Precision of a low-percentile oxide lifetime

On the premises. N = 200 HfO₂ gate stacks of equal area are stressed identically until all fail. Their lifetimes are taken as independent, with Weibull distribution F = 1 − exp[−(t/η)^β]. Wanted are β, η and the time t_F to F = 10 ppm at this stress, with errors. Write x = ln(t/t₀) and u = ln(η/t₀), with t₀ = 100 s, and ⟨ ⟩ for the sample mean.

On the data. These summaries of the lifetimes are made for the exercise and rounded:

m = ⟨x⟩ = 4.146,
K(b) = ln⟨exp(bx)⟩ = 3.787, 4.838, 5.919 at b = 0.8, 1.0, 1.2.

Between these points K is taken as the parabola through them.

On the inversion. With z = β(x − u), the log-likelihood per stack is ℓ = ln β + ⟨z − e^z⟩. Setting ∂ℓ/∂u = 0 gives ⟨e^z⟩ = 1, so u = K(β)/β. This leaves ℓ = ln β + βm − K(β) − 1, which peaks where

1/β + m = K′(β).

The data yield β = 0.901 and η = 1.20 × 10⁴ s.

On area. A device with r times the test area, made of independent pieces and failing with the first, survives with probability exp[−r(t/η)^β]. Its failure fraction reaches F at

x_F = u + w/β, where w = W − ln r and W = ln[−ln(1 − F)].

On rounding errors. Let δK and δK′ be the changes of the parabola and its slope at fixed b = β. Differentiating the peak condition and x_F = (K + w)/β gives

δβ = (δm − δK′)/(1/β² + K″),
δx_F = [δK + (K′ − x_F)δβ]/β.

To first order, errors up to 0.0005 in each of the four summaries shift x_F by at most 0.040 for r = 1.

On sampling errors. Put σ = 1/β, so that x_F = u + wσ is linear in the parameters. One stack's log-likelihood has derivatives β(e^z − 1) with respect to u and β[z(e^z − 1) − 1] with respect to σ. Since e^z is exponentially distributed with unit mean, the expectation of z^k exp(nz) is the kth derivative of Γ at n + 1. The expected products of the two derivatives form the Fisher matrix:

I₁₁ = β², I₁₂ = aβ², I₂₂ = (a² + π²/6)β²,

where a = 1 − γ and γ = 0.5772 is Euler's constant. The density is smooth with fixed support and I is invertible, so at large N the maximum-likelihood estimates are normal with covariance I⁻¹/N:

Var u = (1 + 6a²/π²)/(Nβ²),
Var σ = 6/(π²Nβ²),
Cov(u, σ) = −a Var σ.

Then s² = Var x_F = Var u + 2w Cov(u, σ) + w² Var σ becomes

s² = [1 + (6/π²)(W − ln r − 1 + γ)²]/(Nβ²).

On the answer. Inserting the fitted β gives the slope a standard error β²√(Var σ) = 0.050. The large-N 95% interval is t_F exp(±1.96s):

r = 1: t_F = 34 ms, s = 0.73, interval 8.0 to 140 ms.
r = 100: t_F = 0.20 ms, s = 1.0, interval 0.028 to 1.5 ms.

For r = 1, s exceeds the rounding bound more than tenfold.

On the lever arm. The second term of s² equals (w − a)² Var σ: the slope's uncertainty acts through the distance from w = a. For r = 1 that pivot lies at F = 78%, and at 10 ppm the term supplies 98.9% of the variance. Since s falls as 1/√N, narrowing this interval to a factor of 2 either way takes about 860 stacks.

The interval widens steadily as F moves down from the pivot, as the plot of its factor exp(1.96s) at the fitted β shows. With N = 200 and r = 1 the factor grows from 1.2 at the pivot to 4.2 at 10 ppm, and r = 100, which lengthens the lever arm by ln r, raises it there to 7.3. The curve for 860 stacks and r = 1 stays below 2 down to 10 ppm.

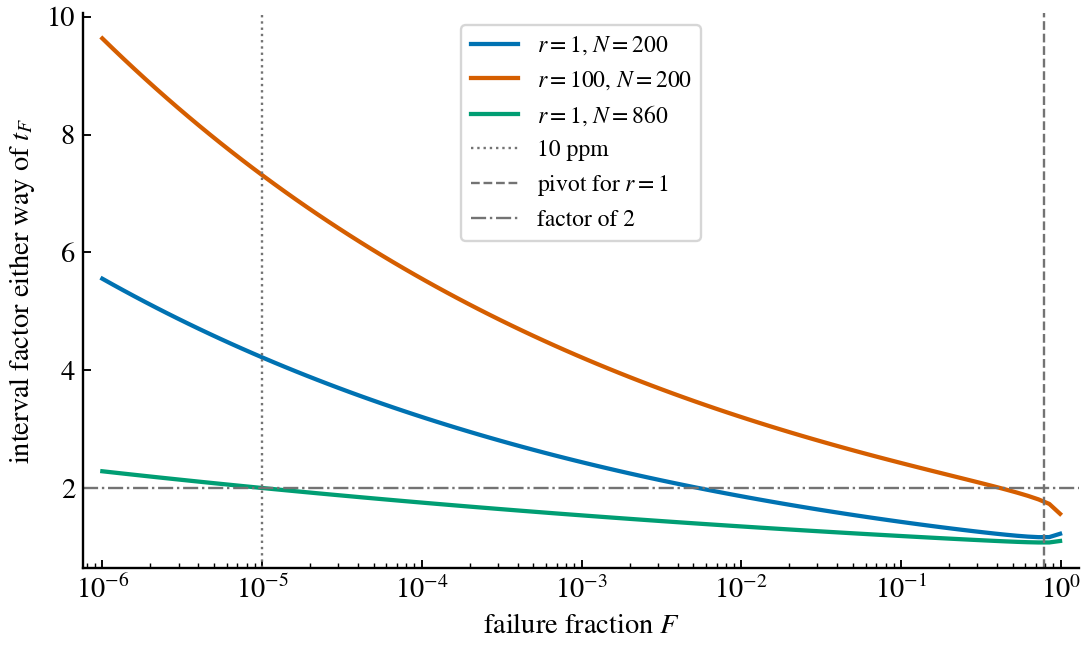

